Adler locking range of an injected LC oscillator

1. Circuit and conventions

A capacitance C, an inductance L and a resistance R stand in parallel. Their voltage is v and the inductor current is i_L. A hard limiter without delay feeds back the current I₀ sgn v. A reference injects the current I_inj cos ωt.

C dv/dt + v/R + i_L = i,  L di_L/dt = v,  i = I₀ sgn v + I_inj cos ωt.  (1)

Amplitudes are peak values, every ω is an angular frequency, and j² = −1. Definitions:

ω₀ = 1/√(LC), resonance frequency
Q = ω₀RC, quality factor
γ = ω₀/(2Q) = 1/(2RC), amplitude decay rate of the tank
I_osc = 4I₀/π, fundamental amplitude of the limiter's square wave
ε = I_inj/I_osc, injection ratio, with 0 < ε < 1
Δ = ω − ω₀, detuning, and δ = Δ/γ, scaled detuning

A locked state has constant amplitude and constant phase relative to the reference. It is called stable if small perturbations decay in the linearised equations. Locking ranges are one-sided: they bound |Δ|, and the full width is twice the range.

2. The model: one complex amplitude

Combine the two real variables into u = v + j√(L/C) i_L, so that v = Re u. Then (1) reads

du/dt = jω₀u + (i − v/R)/C.

Go to the frame of the reference, u = V(t) exp(jωt):

dV/dt = −jΔV + exp(−jωt)(i − v/R)/C.  (2)

Write V = A exp(jθ) with A > 0. Then v = A cos(ωt + θ), and θ is the phase lead of the tank voltage over the injected current.

Averaging premise: Q ≫ 1, |Δ| ≪ ω₀, and V changes little in one period 2π/ω. The last term of (2) is replaced by its mean over one period at fixed V. Three means enter:

mean of exp(−jωt) v = V/2
mean of exp(−jωt) I₀ sgn v = (2I₀/π) exp(jθ) = (I_osc/2) exp(jθ)
mean of exp(−jωt) I_inj cos ωt = I_inj/2

They give the one-mode model,

dV/dt = −(γ + jΔ)V + [I_osc exp(jθ) + I_inj]/(2C).  (3)

Scale the amplitude as a = A/(R I_osc) and the time as τ = γt. Divide (3) by exp(jθ) and separate real and imaginary parts:

da/dτ = 1 − a + ε cos θ,  (4a)
dθ/dτ = −δ − (ε/a) sin θ.  (4b)

Two variables and two parameters remain. Without injection a tends to 1 and dθ/dt = −Δ: the oscillator runs at ω₀ with amplitude R I_osc.

By (4a), 1 − ε − a ≤ da/dτ ≤ 1 + ε − a. An amplitude inside the band 1 − ε ≤ a ≤ 1 + ε therefore stays there, and one outside approaches the band. Since ε < 1, a does not reach zero and θ stays defined. The free-running value a = 1 lies in the band, so a solution that starts when the injection is switched on lies in it from the outset.

3. Locked states in closed form

Set both derivatives in (4) to zero:

ε cos θ = a − 1,  ε sin θ = −δa.  (5)

Square and add to remove the phase:

(a − 1)² + δ²a² = ε².  (6)

This is a quadratic in a, with roots

a± = (1 ± √D)/(1 + δ²),  D = ε² − δ²(1 − ε²).  (7)

For D ≥ 0 both roots are real. Both are positive, because their sum 2/(1 + δ²) and their product (1 − ε²)/(1 + δ²) are positive. Each fixes one phase through (5). For D < 0 there is no locked state. The condition D ≥ 0 is |Δ| ≤ ω_L, with

ω_L = γε/√(1 − ε²) = (ω₀/(2Q)) (I_inj/I_osc)/√(1 − (I_inj/I_osc)²).  (8)

No approximation was made between (3) and (8).

Phase. Eliminating a from (5) gives δ(1 + ε cos θ) + ε sin θ = 0. With φ = arctan δ this is sin φ + ε sin(θ + φ) = 0. The branch a₊ has θ = 0 at δ = 0, so on it

θ = −φ − arcsin[(sin φ)/ε].  (9)

A reference above resonance, Δ > 0, makes the tank voltage lag. The inverse relation and its slope are

δ = −ε sin θ/(1 + ε cos θ),  dδ/dθ = −ε(ε + cos θ)/(1 + ε cos θ)².  (10)

So |θ| grows monotonically with |δ| until cos θ = −ε, which is the edge of the range. Along the way a₊ = 1 + ε cos θ falls from 1 + ε to 1 − ε². At the edge the two roots merge and

|θ| = π/2 + arcsin ε,  |sin θ| = √(1 − ε²),  a = 1 − ε².

This explains the square root in (8). The term that holds the phase in (4b) is (ε/a) sin θ. Beyond |θ| = π/2 the injection lowers the amplitude, and the same current turns a smaller amplitude faster. At the edge the term has the size ε√(1 − ε²)/(1 − ε²) = ω_L/γ.

4. Stability

Linearise (4) in (a, θ) about a locked state. The Jacobian J has the rows (−1, −ε sin θ) and (ε sin θ/a², −ε cos θ/a). By (5) these equal (−1, δa) and (−δ/a, 1/a − 1). With (7),

tr J = 1/a − 2,  det J = 1 + δ² − 1/a = ±√D/a on the branch a±.  (11)

The eigenvalues, in units of γ, are

λ₁,₂ = −1 + 1/(2a) ± √(1/(4a²) − δ²),  (12)

with the upper sign for λ₁. A state of a two-variable system is stable when det J > 0 and tr J < 0. For D > 0 the branch a₋ has det J < 0 and is a saddle. The branch a₊ has det J > 0, so it is stable when a₊ > 1/2. There are two cases.

Case ε ≤ 1/√2. Inside the range a₊ > 1 − ε² ≥ 1/2. The branch is stable for all |Δ| < ω_L. At the edge det J = 0 and one eigenvalue vanishes.

Case 1/√2 < ε < 1. The amplitude passes through 1/2 before the edge. Putting a = 1/2 in (6) gives δ² = 4ε² − 1. There the eigenvalues are ±j√(4ε² − 2). At larger |δ| the trace is positive, and the locked state exists but is unstable.

The range of stable lock is thus |Δ| < ω_S, with

ω_S = ω_L for ε ≤ 1/√2,
ω_S = γ√(4ε² − 1) for 1/√2 < ε < 1.  (13)

In the second case ω_L² − ω_S² = γ²(2ε² − 1)²/(1 − ε²). This is positive and vanishes at ε = 1/√2, so the two expressions join there.

Reference jitter. Let the injection be I_inj cos(ωt + ψ) with a small, slowly varying phase ψ(t). On the right sides of (4), θ becomes θ − ψ. At δ = 0 the locked state has a = 1 + ε and J is diagonal, so the linearised phase obeys

dθ/dt = −ω_c(θ − ψ),  ω_c = γε/(1 + ε).  (14)

A modulation of ψ at frequency ω_m reaches θ with the factor 1/(1 + jω_m/ω_c). Timing errors are phase errors divided by ω, so they pass through the same low-pass filter. Its corner lies below the locking range: ω_c/ω_L = √((1 − ε)/(1 + ε)).

5. The general statement

Replace the tank by any linear network of admittance Y(ω) = G + jB with G > 0. Premises: the voltage is represented by its fundamental, and the active element supplies a fundamental current of fixed amplitude I_osc in phase with that voltage. The current balance of a locked state is

Y A exp(jθ) = I_osc exp(jθ) + I_inj.

Put φ = arg Y and divide by exp(j(θ + φ)). The imaginary and real parts are

sin φ + ε sin(θ + φ) = 0,
|Y|A = I_osc [cos φ + ε cos(θ + φ)].

The first has a solution θ when |sin φ| ≤ ε, and none otherwise. The solution (9) has cos(θ + φ) ≥ 0, and G > 0 makes cos φ positive, so the second gives A > 0. Since tan φ = B/G, locked states exist for

|B/G| ≤ ε/√(1 − ε²).  (15)

In words: the injection can turn the total current away from the oscillator's own current by at most arcsin ε, and this angle has to make up the phase of the network.

Let ω₀ be a zero of B with positive slope, and define Q as ω₀/2 times d(B/G)/dω at ω₀. To first order in Δ, B/G = 2QΔ/ω₀. Then (15) becomes |Δ| ≤ ω_L with the ω_L of (8). This is the general statement: to first order in the detuning, the network enters through ω₀ and Q, and the sources through ε.

Comparison with the model. The steady state of (3) is the current balance above with Y = (1 + jδ)/R. Here B/G = 2QΔ/ω₀ has no higher terms, which is why the model gives (8) with no remainder. The current balance decides existence for every ε < 1. The model also has dynamics, and adds the condition ε ≤ 1/√2 for the whole range to be stable.

Comparison with the full parallel tank. Its admittance Y = 1/R + jωC + 1/(jωL) gives

B/G = Q(ω/ω₀ − ω₀/ω) = (ω² − ω₀²)/(2γω).

The slope at ω₀ returns Q = ω₀RC. Equality in (15) reads ω² − ω₀² = ±2ω_L ω, with the positive roots

ω± = √(ω₀² + ω_L²) ± ω_L.  (16)

The half-width is again ω_L. The centre moves up from ω₀ to √(ω₀² + ω_L²), a shift of ω_L²/(2ω₀) to leading order.

6. Weak injection: Adler's equation and the beat

Setting a = 1 in (4b) gives Adler's equation,

dθ/dt = −Δ − ω_A sin θ,  ω_A = γε.  (17)

It has fixed points for |Δ| ≤ ω_A. The ratio of the two ranges is ω_L/ω_A = 1/√(1 − ε²) = 1 + ε²/2 + …

For |Δ| > ω_A define Ω = √(Δ² − ω_A²) and substitute w = tan(θ/2):

dw/dt = −(Δ/2)[(w + ω_A/Δ)² + Ω²/Δ²].

Integration with a constant t₀ gives

tan(θ/2) = −[ω_A + Ω tan(Ω(t − t₀)/2)]/Δ.

The right side runs once through all real values in the time 2π/Ω, so θ slips by 2π in that time. Written as an integral over one slip,

∫ dθ/(|Δ| ± ω_A sin θ) = 2π/Ω,  θ from 0 to 2π.  (18)

The mean frequency of the oscillator is ω plus the mean of dθ/dt, that is ω − Ω sgn Δ. It is pulled from ω₀ towards the reference by |Δ| − Ω.

Error of setting a = 1. Define the beat ω_b of the model (4) as the long-time mean of |dθ/dt|. The right side of (4b) differs from −δ − ε sin θ by ε sin θ (a − 1)/a. In the amplitude band of section 2 the size of this difference is at most

η = ε²/(1 − ε).

Let |δ| > ε + η. Then θ moves monotonically, at a speed |dθ/dτ| that lies within η of |δ| + ε sgn δ sin θ. Apply (18) to the lowest and to the highest speed. This bounds the duration of every slip, and hence the beat:

γ√((|δ| − η)² − ε²) ≤ ω_b ≤ γ√((|δ| + η)² − ε²).  (19)

Now let ε → 0 at fixed |δ|/ε > 1. Then η/ε → 0 and ω_L/ω_A → 1. The ratio of either bound to √(Δ² − ω_L²) tends to 1, and so for weak injection

ω_b ≈ √(Δ² − ω_L²),  (20)

with the error confined by (19).

7. Numbers: a resonant clock network

One sector of a resonant clock network is treated as a single tank, with v the clock voltage measured from its mean level. The reference runs at 4 GHz. Assumed parameters of the model: C = 20 pF, Q = 10, I_osc = 25 mA and I_inj = 5 mA. All results below belong to this model.

Tuning to the reference takes L = 0.0792 nH. Then R = 19.9 Ω, the free-running amplitude is R I_osc = 0.497 V, and γ/2π = 200 MHz. The injection ratio is ε = 0.20, and (8) gives

ω_L/2π = 40.82 MHz,

or 1.02 % of the clock frequency. Since ε < 1/√2, the whole range is stable. The jitter corner (14) is ω_c/2π = 33.3 MHz.

Ranges for several injection ratios, from (17), (8) and (13), in MHz:

ε | ω_A/2π | ω_L/2π | ω_S/2π
0.020 | 4.000 | 4.001 | 4.001
0.20 | 40.00 | 40.82 | 40.82
0.50 | 100.0 | 115.5 | 115.5
0.90 | 180.0 | 412.9 | 299.3

In the last row ε > 1/√2, and stability ends before the locked state does.

The plot below shows the three ranges as functions of ε at fixed γ/2π = 200 MHz. Adler's straight line ω_A follows ω_L for weak injection and falls increasingly short of it as ε grows. The curves ω_L and ω_S coincide up to ε = 1/√2; beyond that point the gap between them holds the detunings at which a locked state exists but is unstable.

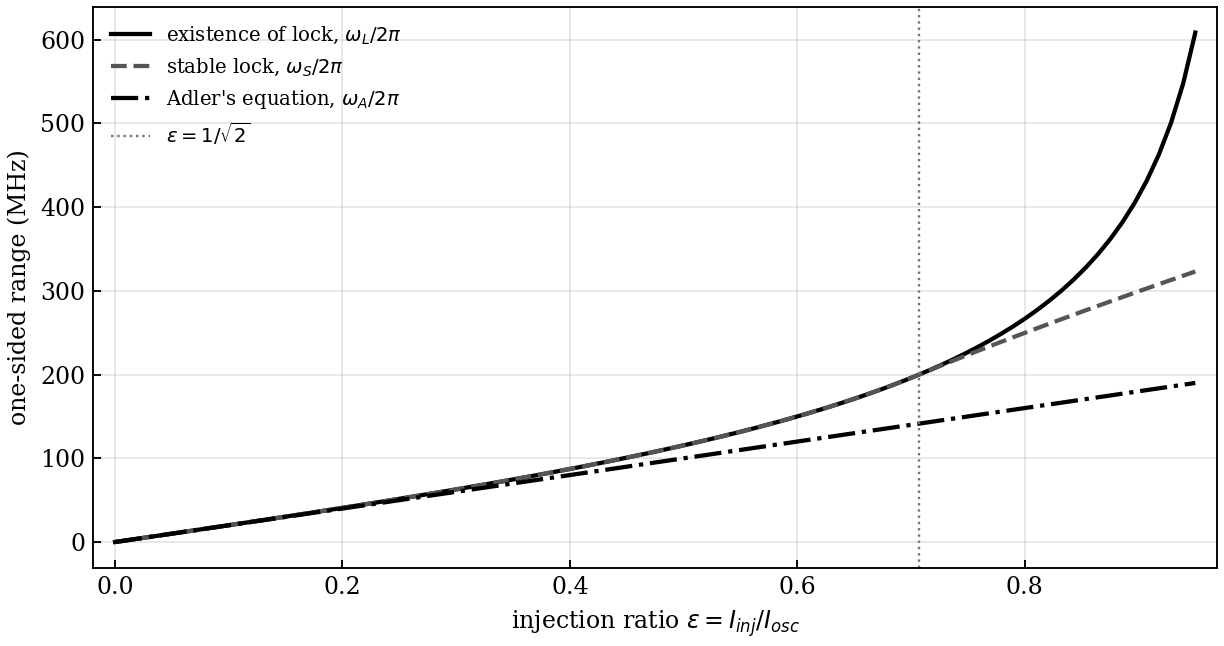

Locked states at ε = 0.20. Hold the reference fixed and detune the tank by changing L at fixed R and C, which leaves γ unchanged. The amplitude follows from (7) and the phase from (9). The clock lags the injected current by t_d = −θ/ω. The slower of the two decay times in (12) is t_s = 1/(γ|λ₁|).

Δ/2π (MHz) | A (V) | θ (degrees) | t_d (ps) | t_s (ns)
0 | 0.597 | 0 | 0 | 4.77
20 | 0.578 | -35.5 | 24.7 | 5.24
40 | 0.497 | -90.0 | 62.5 | 19.1
40.8 (edge) | 0.477 | -101.5 | 70.5 | ∞

Reversing Δ reverses θ and t_d and leaves A and t_s as they are. Two uncoupled sectors on the same reference, detuned by +20 MHz and −20 MHz, are both locked but have a mutual skew of 49.4 ps.

Skew budget. Demand |t_d| ≤ 10 ps. Inserting |θ| = ω × 10 ps in (10) allows a detuning of |Δ|/2π ≤ 8.33 MHz. This is 20 % of the locking range, so this budget is a tighter demand than lock itself.

Injection needed for lock. Solving (8) for ε gives the requirement ε > |δ|/√(1 + δ²). A tuning error of 80 MHz needs ε > 0.371, that is I_inj > 9.28 mA. This threshold lies below 1/√2, so the state that appears there is stable.

Beat. Take an assumed weak injection I_inj = 0.5 mA, so that ε = 0.020, ω_L/2π = 4.00 MHz and γη/2π = 0.0816 MHz. The table sets (20) beside the bounds (19) on the beat of the model, all in MHz.

Δ/2π | lower bound | formula (20) | upper bound
5 | 2.86 | 3.00 | 3.13
8 | 6.83 | 6.93 | 7.02
20 | 19.51 | 19.60 | 19.68

In each row the upper bound lies below the detuning. The model's oscillator is therefore pulled towards the reference although it is not locked.

8. Comparison with the circuit before averaging

Return to (1), with Q > 1/2. Seek a solution of period T = 2π/ω with v(t + T/2) = −v(t) and two zero crossings per period. Shift the time origin to the upward crossing. The limiter current is then a known square wave. The tank is linear, so v is the sum of its response v_s to that square wave and its response to the injection.

A current step of height 2I₀ at t = 0 produces the voltage

(2I₀/(Cω_d)) exp(−γt) sin ω_d t,  ω_d = √(ω₀² − γ²).

The square wave consists of such steps at t = −nT/2 with signs (−1)ⁿ. Put x = πγ/ω and y = πω_d/ω. At t = 0 the earlier steps contribute the sum of (−1)ⁿ exp(−nx) sin ny over n ≥ 1. This is the imaginary part of a geometric series with ratio −exp(−x + jy), and it equals −sin y/[2(cosh x + cos y)]. Hence

v_s(0) = −(I₀/(Cω_d)) sin y/(cosh x + cos y).  (21)

The response to the injection is a sinusoid of amplitude I_inj/|Y|, with Y the admittance of the full parallel tank. It has to cancel v_s(0) at the crossing. A necessary condition for such a solution is therefore

|v_s(0)| ≤ I_inj/|Y(ω)|.  (22)

Without injection (22) is met at y = π, that is at ω = ω_d. This lies below ω₀ by ω₀/(8Q²) to leading order.

Limit Q → ∞ at fixed δ. To leading order sin y = πδ/(2Q) and cosh x + cos y = π²(1 + δ²)/(8Q²), while I₀/(Cω_d) = πR I_osc/(4Q). So v_s(0) → −R I_osc δ/(1 + δ²) and 1/|Y| → R/√(1 + δ²). Condition (22) becomes |δ|/√(1 + δ²) ≤ ε, which is (8).

Finite Q. Keep ω₀/2π = 4 GHz, Q = 10 and ε = 0.20, and sweep the reference. For (22) the edges are the numerical roots of the equality on either side of ω_d. Edges and centre are given as offsets from ω₀/2π, and all entries are in MHz.

description | lower edge | upper edge | half-width | centre
one-mode model (8) | -40.82 | 40.82 | 40.82 | 0
full tank, fundamental (16) | -40.62 | 41.03 | 40.82 | 0.21
circuit with harmonics (22) | -46.13 | 35.68 | 40.91 | -5.22

With the harmonics kept, the centre moves down, close to the free-running offset (ω_d − ω₀)/2π = -5.00 MHz. The half-width differs from the one-mode value (8) by 0.20 %.